Dear Marta,

Two questions about a doubly quantised vortex need separate answers. It is energetically stable if every small excitation raises its energy, and dynamically stable if every small excitation stays bounded in time. The eight problems below separate the two, find what turns a bounded excitation into a growing one, and apply the result to a sodium condensate.

Conventions: frequencies are angular, modes are bosonic with $[a_j,a_k^\dagger]=\delta_{jk}$, and amplitudes vary as $e^{-i\omega t}$. A frequency with positive imaginary part therefore means growth.

## Problem 1: the spectrum

For $n$ modes let $\Psi=(a_1,\dots,a_n,a_1^\dagger,\dots,a_n^\dagger)^T$ and, up to a constant,
$$\frac{H}{\hbar}=\frac12\Psi^\dagger M\Psi,\qquad M=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix},\quad A=A^\dagger,\ B=B^T .$$
Find the equation of motion and the symmetries of its frequencies.

**Solution.** The commutators give $i\dot a=Aa+Ba^\dagger$ and $i\dot a^\dagger=-B^*a-A^*a^\dagger$. With $\sigma_3=\mathrm{diag}(1,-1)$ in blocks,
$$i\dot\Psi=K\Psi,\qquad K=\sigma_3M .$$
Although $M$ is Hermitian, $K$ need not be. It obeys two relations.

- $K^\dagger=M\sigma_3=\sigma_3K\sigma_3$. So $K^\dagger$ and $K$ have the same spectrum, and $\omega$ comes with $\omega^*$.
- Let $\tau$ exchange the upper and lower blocks. Then $\tau M\tau=M^*$ and $\tau\sigma_3\tau=-\sigma_3$, hence $\tau K\tau=-K^*$. If $Kx=\omega x$, then $K(\tau x^*)=-\omega^*\,\tau x^*$.

A complex frequency therefore belongs to the set $\omega,\ \omega^*,\ -\omega,\ -\omega^*$, and one member of each conjugate pair grows.

## Problem 2: norm and energy

Call $x^\dagger\sigma_3x$ the norm of $x$; it can have either sign. What norm and energy does a mode carry?

**Solution.** Let $Kx=\omega x$ and $Ky=\mu y$. Evaluating $y^\dagger Mx=y^\dagger\sigma_3Kx=(Ky)^\dagger\sigma_3x$ both ways gives
$$(\omega-\mu^*)\,y^\dagger\sigma_3x=0 .$$
For $y=x$ this says that a complex frequency has zero norm.

Now excite one mode with classical amplitude $c$, so that $\Psi=cx+c^*y$ with $y=\tau x^*$ and $\mu=-\omega^*$. For $\omega\neq0$ the relation above removes the cross terms. The partner $y$ has the opposite norm and, for real $\omega$, the opposite frequency, so both terms contribute equally:
$$\frac{E}{\hbar}=\omega\,(x^\dagger\sigma_3x)\,|c|^2\qquad(\omega\text{ real}).$$
A mode of norm $+1$ with $\omega<0$ has negative energy. A complex mode has $x^\dagger Mx=\omega\,x^\dagger\sigma_3x=0$, and likewise for its partner, so its energy is zero. It can grow while the energy is conserved.

If $M$ is positive definite, $K$ is similar to the Hermitian matrix $M^{1/2}\sigma_3M^{1/2}$. All frequencies are then real and the eigenvectors complete: energetic stability implies dynamical stability. The converse fails, as Problem 4 shows.

## Problem 3: the Krein collision

Let $M$ depend continuously on a parameter, and let some real frequencies meet at $\omega_0$, apart from all others. Show that they stay real if their modes have norms of one sign.

**Solution.** Draw a small disc around $\omega_0$ that holds this group and no other frequency for parameters near the meeting. Let $V$ be the span of the group's generalised eigenvectors and $V'$ that of the rest.

1. *$V$ and $V'$ are orthogonal under $\sigma_3$.* Let $(K-\lambda)^kx=0$, and let $y$ belong to $\mu\neq\lambda^*$. On the space of $\mu$ the matrix $K-\lambda^*$ is invertible, so $y=(K-\lambda^*)^kz$ and $y^\dagger\sigma_3x=z^\dagger\sigma_3(K-\lambda)^kx=0$. The disc is symmetric about the real axis, so no frequency outside it is the conjugate of one inside.
2. *The norm is nondegenerate on $V$.* A nonzero vector of $V$ orthogonal to all of $V$ would be orthogonal to the whole space, but $\sigma_3$ is invertible.
3. *The signs are conserved.* $V$ varies continuously with the parameter. By step 2 no eigenvalue of the matrix of norms on $V$ can pass through zero, so the numbers of positive and negative signs stay fixed.

If all signs are equal, $\pm x^\dagger\sigma_3y$ is an ordinary inner product on $V$, and $K$ is self-adjoint in it. Its frequencies there are real, before and after the meeting.

Frequencies can thus leave the real axis when modes of opposite norm meet, and not otherwise. Such a meeting is a Krein collision. It is necessary but not sufficient, since two uncoupled modes pass through each other.

## Problem 4: two modes

Solve, for real $w_1,w_2,g$,
$$H/\hbar=w_1a^\dagger a+w_2b^\dagger b+g(ab+a^\dagger b^\dagger).$$

**Solution.** The pair $(a,b^\dagger)$ closes on itself:
$$i\frac{d}{dt}\begin{pmatrix}a\\b^\dagger\end{pmatrix}=\begin{pmatrix}w_1&g\\-g&-w_2\end{pmatrix}\begin{pmatrix}a\\b^\dagger\end{pmatrix}.$$
Put $s=(w_1+w_2)/2$ and $d=(w_1-w_2)/2$. The matrix is $d$ plus a traceless part whose square is $s^2-g^2$, so its eigenvalues are
$$\lambda_\pm=d\pm W,\qquad W=\sqrt{s^2-g^2}.$$
The pair $(b,a^\dagger)$ supplies the partners $-\lambda_\pm^*$.

*Case $|g|<|s|$.* For $g\neq0$ the eigenvectors are $(g,\pm W-s)^T$, with norms $2W(\pm s-W)$. Since $|s|>W$, the two norms have opposite signs, and $\lambda_+$ has the positive one if $s>0$. The quasiparticle frequencies are
$$\Omega_a=\mathrm{sgn}(s)\,W+d,\qquad\Omega_b=\mathrm{sgn}(s)\,W-d,$$
and up to a constant $H/\hbar=\Omega_a\alpha^\dagger\alpha+\Omega_b\beta^\dagger\beta$. At $g=0$ they reduce to $w_1$ and $w_2$.

*Case $|g|=|s|\neq0$.* The traceless part is nonzero but squares to zero, so amplitudes grow linearly in time. This is the Krein collision.

*Case $|g|>|s|$.* The eigenvalues are $d\pm i\Gamma$ with $\Gamma=\sqrt{g^2-s^2}$, and one solution grows as $e^{\Gamma t}$.

Energetic stability needs $\Omega_a$ and $\Omega_b$ both positive. Their product is $W^2-d^2=w_1w_2-g^2$, so the conditions are $w_1>0$, $w_2>0$ and $g^2<w_1w_2$. If these fail while $|g|<|s|$, at least one quasiparticle has zero or negative energy, yet nothing grows.

The two criteria also respond differently to a change of frame. The difference $a^\dagger a-b^\dagger b$ commutes with $H$. Adding a multiple of it, as a rotating frame does, changes $d$ but neither $s$ nor $g$. It can alter the sign of a quasiparticle energy but not the growth rate.

## Problem 5: atoms in the two modes

Both modes are empty at $t=0$. Find $n(t)=\langle a^\dagger a\rangle$.

**Solution.** Let $Q$ be the traceless part of the matrix. For $|g|>|s|$ we have $Q^2=-\Gamma^2$, so the evolution matrix is
$$e^{-idt}\left[\cosh\Gamma t-\frac{i}{\Gamma}Q\sinh\Gamma t\right].$$
Its upper right element multiplies $b^\dagger(0)$, which gives
$$n(t)=\frac{g^2}{\Gamma^2}\sinh^2\Gamma t .$$
For $|g|<|s|$, replacing $\Gamma$ by $iW$ gives $n(t)=(g^2/W^2)\sin^2Wt$. The conserved difference makes $\langle b^\dagger b\rangle$ equal to $n(t)$ in both cases.

## Problem 6: the vortex as pairs of modes

Take $N\gg1$ atoms of mass $m_a$ in one internal state, in the ground state of a tight axial trap and in a round harmonic radial trap of frequency $\omega_r$. Let $a_r=\sqrt{\hbar/(m_a\omega_r)}$, and let $g_2$ be the strength of the planar contact interaction. All atoms start in the orbital $m=2$ of the set
$$\varphi_m=\frac{(r/a_r)^m\,e^{im\theta}\,e^{-r^2/2a_r^2}}{a_r\sqrt{\pi\,m!}},\qquad m=0,1,2,\dots$$
with energies $\hbar\omega_r(m+1)$. Find $w_1,w_2,g$ to first order in the interaction.

**Solution.** Two condensate atoms can scatter into orbitals whose angular momenta sum to 4. With $k,k'$ radial nodes, the pair costs the extra trap energy $\hbar\omega_r(2k+2k'+|m|+|m'|-4)$. This vanishes for $k=k'=0$ and $0\le m\le4$, and is at least $2\hbar\omega_r$ otherwise. The opposite-norm frequencies of a pair meet at zero interaction when this cost vanishes. I therefore keep the nodeless orbitals above; this restriction defines the model.

For $i+j=k+l=S$ the overlap integral is
$$\int\varphi_i^*\varphi_j^*\varphi_k\varphi_l\,d^2r=\frac{1}{2\pi a_r^2}\,\frac{S!}{2^S\sqrt{i!\,j!\,k!\,l!}} .$$
Define $u=g_2N/(2\pi a_r^2\hbar)>0$. The condensate orbital has chemical potential $\hbar(3\omega_r+3u/8)$. An atom in another orbital feels direct and exchange interaction, hence a factor 2. Measured from the chemical potential, its frequency is
$$w(m)=(m-2)\omega_r+u\left[\frac{(m+1)(m+2)}{2^{m+2}}-\frac38\right].$$
The pair $(m,4-m)$ is coupled by
$$g=\frac{3u}{4\sqrt{m!\,(4-m)!}} .$$
With $a$ the lower and $b$ the higher orbital:

| pair | $w_1$ | $w_2$ | $s$ | $g$ |
|---|---|---|---|---|
| (1, 3) | $-\omega_r+3u/8$ | $\omega_r+u/4$ | $5u/16$ | $\sqrt6\,u/8$ |
| (0, 4) | $-2\omega_r+u/8$ | $2\omega_r+3u/32$ | $7u/64$ | $\sqrt6\,u/16$ |

The trap frequencies cancel in $s$. Even a weak interaction therefore decides the outcome.

*Pair (1, 3).* Here $s>g$, because $25>24$. Then $W=u/16$, $\Omega_a=-\omega_r+u/8$ and $\Omega_b=\omega_r$. The second value is the centre-of-mass frequency that Kohn's theorem requires in a harmonic trap. For $u<8\omega_r$ the first is a real mode of negative energy: energetically unstable, dynamically stable.

*Pair (0, 4).* Here $g>s$, because $96>49$. The frequencies are complex, with growth rate
$$\Gamma=\frac{\sqrt{47}}{64}\,u .$$
One vortex thus shows both behaviours. Orbitals with $m\ge5$ have no partner in the model, and their frequencies are real.

## Problem 7: sodium numbers

Take 100 atoms of Na-23, mass 22.99 amu, with $\omega_r/2\pi$ = 20 Hz and axial frequency $\omega_z/2\pi$ = 1000 Hz. The scattering length is an assumed $a_s$ = 3 nm. How fast does the vortex decay?

**Solution.** Averaging the interaction $4\pi\hbar^2a_s/m_a$ over the axial Gaussian of length $a_z=\sqrt{\hbar/(m_a\omega_z)}$ divides it by $\sqrt{2\pi}\,a_z$. Hence
$$u=\sqrt{\frac2\pi}\,\frac{Na_s}{a_z}\,\omega_r .$$
The lengths are $a_z$ = 0.663 µm and $a_r$ = 4.69 µm. They give $u/\omega_r$ = 0.361 and $u/2\pi$ = 7.22 Hz. The growth rate is $\Gamma$ = 4.86 s⁻¹, so the amplitude of the (0, 4) mode grows by a factor $e$ in 206 ms.

Problem 5 gives the populations of the lower orbitals:
$$n_0=\frac{96}{47}\sinh^2\Gamma t,\qquad n_1=24\sin^2\frac{ut}{16}.$$
At $t$ = 100 ms they are $n_0$ = 0.522 and $n_1$ = 1.88. Each pair removes two atoms from the condensate, 4.80 in total. This is less than a tenth of $N$, in keeping with the quadratic Hamiltonian. At this time the stable pair holds more atoms than the unstable one, because its coupling is larger. A population at one early time thus does not reveal the instability. The time dependence does: within the quadratic model $n_1$ never exceeds 24, while $n_0$ has no bound.

## Problem 8: tuning through the collision

Add a repulsive light potential $\hbar P\,e^{-r^2/a_r^2}$ on the vortex axis. Which $P$ makes the vortex dynamically stable, and does it become energetically stable too?

**Solution.** To first order the potential raises orbital $m$ by $P/2^{m+1}$. Subtracting the shift of the condensate orbital changes the (0, 4) pair to
$$w_1=-2\omega_r+\frac u8+\frac{3P}8,\qquad w_2=2\omega_r+\frac{3u}{32}-\frac{3P}{32},\qquad s=\frac{7u+9P}{64}.$$
The coupling $g$ is unchanged. The Krein collision $s=g$ lies at
$$P_c=\frac{4\sqrt6-7}{9}\,u,$$
and for $P>P_c$ the frequencies are real. For the (1, 3) pair $s$ becomes $5u/16+P/32$, which is still larger than $g$. Above $P_c$ no excitation in the model grows.

How strong must the light potential be before neither pair can grow? The plot shows $W^2=s^2-g^2$ for both pairs in the sodium trap of Problem 7, with $u/2\pi$ fixed at 7.22 Hz; a negative value equals $-\Gamma^2$ and means growth. The (0, 4) curve rises through zero at $P_c$, while the (1, 3) curve is positive throughout.

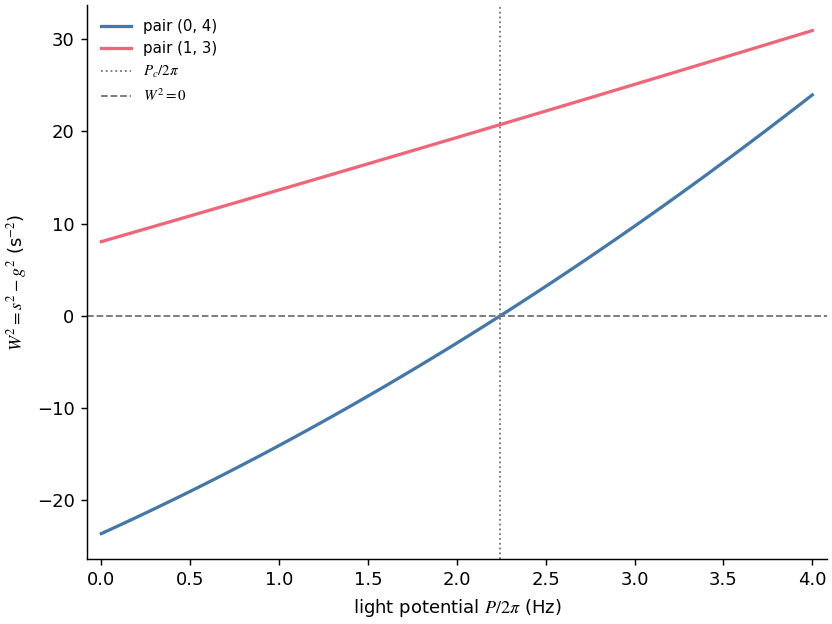

For the sodium trap $P_c/2\pi$ = 2.24 Hz. Choose $P/2\pi$ = 4 Hz, which lies above it. With $d=-2\omega_r+(u+15P)/64$ the (0, 4) quasiparticles have
$$\Omega_a/2\pi=\text{−38.2 Hz},\qquad\Omega_b/2\pi=\text{39.7 Hz}.$$
Both are real and the first is negative. In the laboratory frame the vortex is still energetically unstable: a process that takes up energy and angular momentum can populate this mode. The light potential has removed the growth by moving two modes of opposite norm apart, not by making the vortex a minimum of the energy.